# Transcapacitances at zero drain bias: comments in the margin

**On the symbols.** The channel is uniform and runs from the source at $x=0$ to the drain at $x=L$. The electron quasi-Fermi potential is $V(x)$, with $V(0)=V_S$ and $V(L)=V_D$. The mobile charge per length is $-q(u)$, where $q>0$ and $u=V_G-V$. This dependence on $u$ alone is what local charge control means here. The gate carries the opposite charge, and fringing fields are left out. With $s=x/L$, the terminal charges in the Ward–Dutton partition are

$$Q_G=L\int_0^1 q\,ds,\qquad Q_S=-L\int_0^1(1-s)\,q\,ds,\qquad Q_D=-L\int_0^1 s\,q\,ds .$$

The capacitances are $C_{gs}=-\partial Q_G/\partial V_S$, $C_{gd}=-\partial Q_G/\partial V_D$, $C_{ss}=\partial Q_S/\partial V_S$ and $C_{dd}=\partial Q_D/\partial V_D$.

**On the example.** A model gate-all-around wire has radius $r=$ 4 nm, oxide thickness $t=$ 2 nm and length 100 nm. It is undoped and held at 300 K, with $V_S=V_D=0$ and $V_{GS}=$ 0.4 V. The assumed parameters are a relative oxide permittivity $\kappa=$ 4, an intrinsic density $n_i=$ 10¹⁰ cm⁻³ and a flat-band voltage $V_{FB}=0$. Electrons are nondegenerate, holes are omitted, and the potential $\psi$ is uniform over the cross-section. Charges are statistical averages.

With $\phi_t=k_BT/e$, the electron density and the cylindrical oxide capacitor give

$$q=q_0e^{(\psi-V)/\phi_t}=c_{ox}(V_G-V_{FB}-\psi),\quad q_0=e\,n_i\pi r^2,\quad c_{ox}=\frac{2\pi\varepsilon_0\kappa}{\ln(1+t/r)} .$$

Eliminating $\psi$ and writing $w=q/(c_{ox}\phi_t)$ gives the charge law

$$w+\ln w=\frac{u-V_{FB}}{\phi_t}+\ln\frac{q_0}{c_{ox}\phi_t}.$$

Weak inversion means $w\ll1$; here $w=$ 0.0289.

## A wrong attempt

**Everything in this section that rests on $C^\times$ is wrong.** The gate charge is $Q_G=$ 4.10 × 10⁻²⁰ C at $V_{GS}=$ 0.4 V. The attempt takes

$$C^\times=\frac{Q_G}{V_{GS}}\qquad\text{(wrong)}$$

and obtains 1.03 × 10⁻¹⁹ F. It then sets $q(x)=(C^\times/L)\,[V_G-V(x)]$, treats $C^\times$ as a constant, and inserts a linear $V(x)$ into the partition. It arrives at:

- $C_{gs}=C_{gd}=C^\times/2=$ 5.13 × 10⁻²⁰ F (wrong)
- $C_{ss}=C_{dd}=C^\times/3=$ 3.42 × 10⁻²⁰ F (wrong)
- $\partial Q_S/\partial V_D=\partial Q_D/\partial V_S=C^\times/6=$ 1.71 × 10⁻²⁰ F (wrong)

## The symptom

**Step the gate.** Raise $V_G$ by 10 mV with source and drain grounded. The attempt predicts that $Q_G$ grows by 2.50 percent. The charge law gives 45.3 percent.

**Change the gate metal.** Let $V_{FB}$ rise by $\Delta$ and raise $V_{GS}$ by the same $\Delta$. The charge law contains the difference $V_{GS}-V_{FB}$, so the wire and its small-signal response stay as they were. Yet $Q_G/V_{GS}$ changes. A capacitance for small signals cannot depend on this choice of voltage origin.

**Why the sum rules stay silent.** Charge neutrality and invariance under a common voltage shift require the rows and columns of the capacitance matrix to sum to zero. A wrong common factor leaves those sums at zero.

## The faulty line

The fault is $C^\times=Q_G/V_{GS}$, used as a derivative. With $V_S=V_D=0$, the quotient itself depends on the gate voltage, and the product rule gives

$$\frac{dQ_G}{dV_G}=C^\times+V_{GS}\,\frac{dC^\times}{dV_G}.$$

The attempt drops the second term. In the example that term is 14.0 times the first. It vanishes throughout a voltage interval if and only if $Q_G$ is proportional to $V_{GS}$ there.

## The mended derivation

**Which capacitance enters.** At $V_S=V_D$ the channel has one value $u_0$ of $u$. The total differential gate capacitance is

$$C=\left.\frac{\partial Q_G}{\partial V_G}\right|_{V_S,V_D}=L\,q'(u_0).$$

**Why the weight is $x/L$.** Let $I(x,t)$ be the current flowing from drain to source. Continuity reads $\partial(-q)/\partial t=\partial I/\partial x$. Multiplying by $x/L$ and integrating by parts gives

$$I(L,t)=\frac1L\int_0^L I\,dx+\frac{dQ_D}{dt}.$$

For drift-diffusion, $I=\mu(u)\,q(u)\,\partial V/\partial x$, so the first term is $\frac1L\int_{V_S}^{V_D}\mu q\,dV$. It depends on the instantaneous terminal voltages alone. The second term is the charging current of the drain. The capacitances below are quasi-static: $Q_D$ is evaluated on the steady profile belonging to those voltages.

**Why the profile is linear for a nonlinear charge law.** Start from $V_S=V_D$ and change the terminal voltages by $\delta V_G,\delta V_S,\delta V_D$. The gradient $dV/dx$ is already of first order, so the factor $\mu q$ is needed at zeroth order, where it is the nonzero constant $\mu(u_0)q(u_0)$. A steady current is independent of $x$, hence

$$\delta V=(1-s)\,\delta V_S+s\,\delta V_D$$

to first order. Neither a linear $q(u)$ nor a constant mobility was needed; smooth functions of $u$ suffice.

**The integrals.** The local charge changes by

$$\delta q=q'(u_0)\left[\delta V_G-(1-s)\delta V_S-s\,\delta V_D\right].$$

The partition then needs $\int_0^1 s\,ds=\tfrac12$, $\int_0^1 s^2ds=\tfrac13$ and $\int_0^1 s(1-s)\,ds=\tfrac16$. The result is

$$\begin{pmatrix}\delta Q_G\\ \delta Q_S\\ \delta Q_D\end{pmatrix}=C\begin{pmatrix}1&-\tfrac12&-\tfrac12\\[2pt]-\tfrac12&\tfrac13&\tfrac16\\[2pt]-\tfrac12&\tfrac16&\tfrac13\end{pmatrix}\begin{pmatrix}\delta V_G\\ \delta V_S\\ \delta V_D\end{pmatrix}.$$

Thus $C_{gs}=C_{gd}=C/2$, $C_{ss}=C_{dd}=C/3$ and $\partial Q_S/\partial V_D=\partial Q_D/\partial V_S=C/6$.

**On the sign of $C/6$.** Raising $V_D$ lowers $q$ along the channel. The negative charge assigned to the source shrinks in magnitude, so $\partial Q_S/\partial V_D$ is positive. In the convention $C_{sd}=-\partial Q_S/\partial V_D$ the same result reads $C_{sd}=-C/6$.

**A check without a linearised profile.** For the wire with constant mobility, $dV=-\phi_t(1+1/w)\,dw$ at fixed $V_G$. The steady current is therefore proportional to $-(1+w)\,dw/dx$. With $H(w)=w+w^2/2$ and end values $w_S,w_D$,

$$s=\frac{H(w_S)-H(w)}{H(w_S)-H(w_D)} .$$

Set $w_D=w_S-d$ and expand:

$$\int_0^1 s\,w\,ds=\frac{w_S}{2}-\frac d3+O(d^2).$$

Since $Q_D=-Lc_{ox}\phi_t\int_0^1 s\,w\,ds$ and $\partial w_D/\partial V_D=-w_D/[\phi_t(1+w_D)]$, the derivative at $w_D=w_S=w$ is $\partial Q_D/\partial V_D=\tfrac13Lc_{ox}\,w/(1+w)$. This is $C/3$, as the next comment confirms.

## The size of the error

Differentiating the charge law gives $dw/du=w/[\phi_t(1+w)]$, so

$$C=Lc_{ox}\frac{w}{1+w},\qquad \frac{C}{C^\times}=\frac{V_{GS}}{\phi_t(1+w)} .$$

For the model wire $C=$ 1.54 × 10⁻¹⁸ F, and the coefficients compare as follows.

| Coefficient | Wrong attempt (F) | Mended (F) |
|---|---|---|
| $C_{gs}=C_{gd}$ | 5.13 × 10⁻²⁰ | 7.71 × 10⁻¹⁹ |
| $C_{ss}=C_{dd}$ | 3.42 × 10⁻²⁰ | 5.14 × 10⁻¹⁹ |
| $\partial Q_S/\partial V_D=\partial Q_D/\partial V_S$ | 1.71 × 10⁻²⁰ | 2.57 × 10⁻¹⁹ |

The attempt makes every coefficient too small by a factor of 15.0, a shortfall of 93.4 percent. The fractions $\tfrac12,\tfrac13,\tfrac16$ are the same in both columns; the capacitance they multiply is not.

How does the size of the error depend on the gate voltage? The plot shows $C/C^\times$ for the model wire against $V_{GS}$, with $r=$ 4 nm, $t=$ 2 nm, $T=$ 300 K, $V_{FB}=0$ and $V_S=V_D=0$ held fixed. The ratio follows $V_{GS}/\phi_t$ in weak inversion, passes a maximum slightly above the example's 0.4 V, and then falls as $w$ grows, but at 1 V it is still above one.

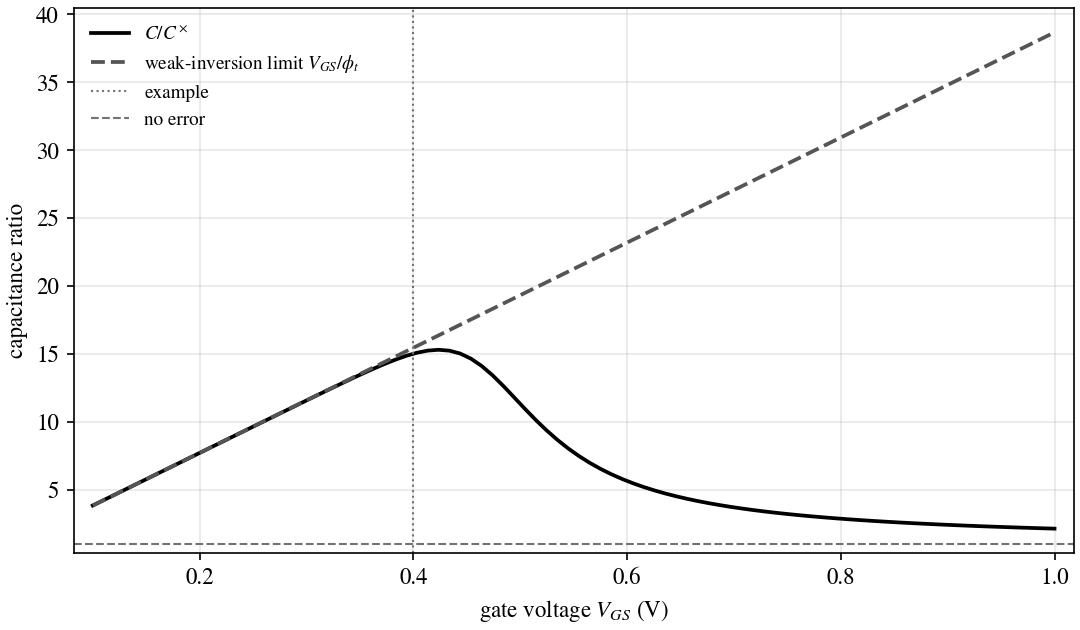

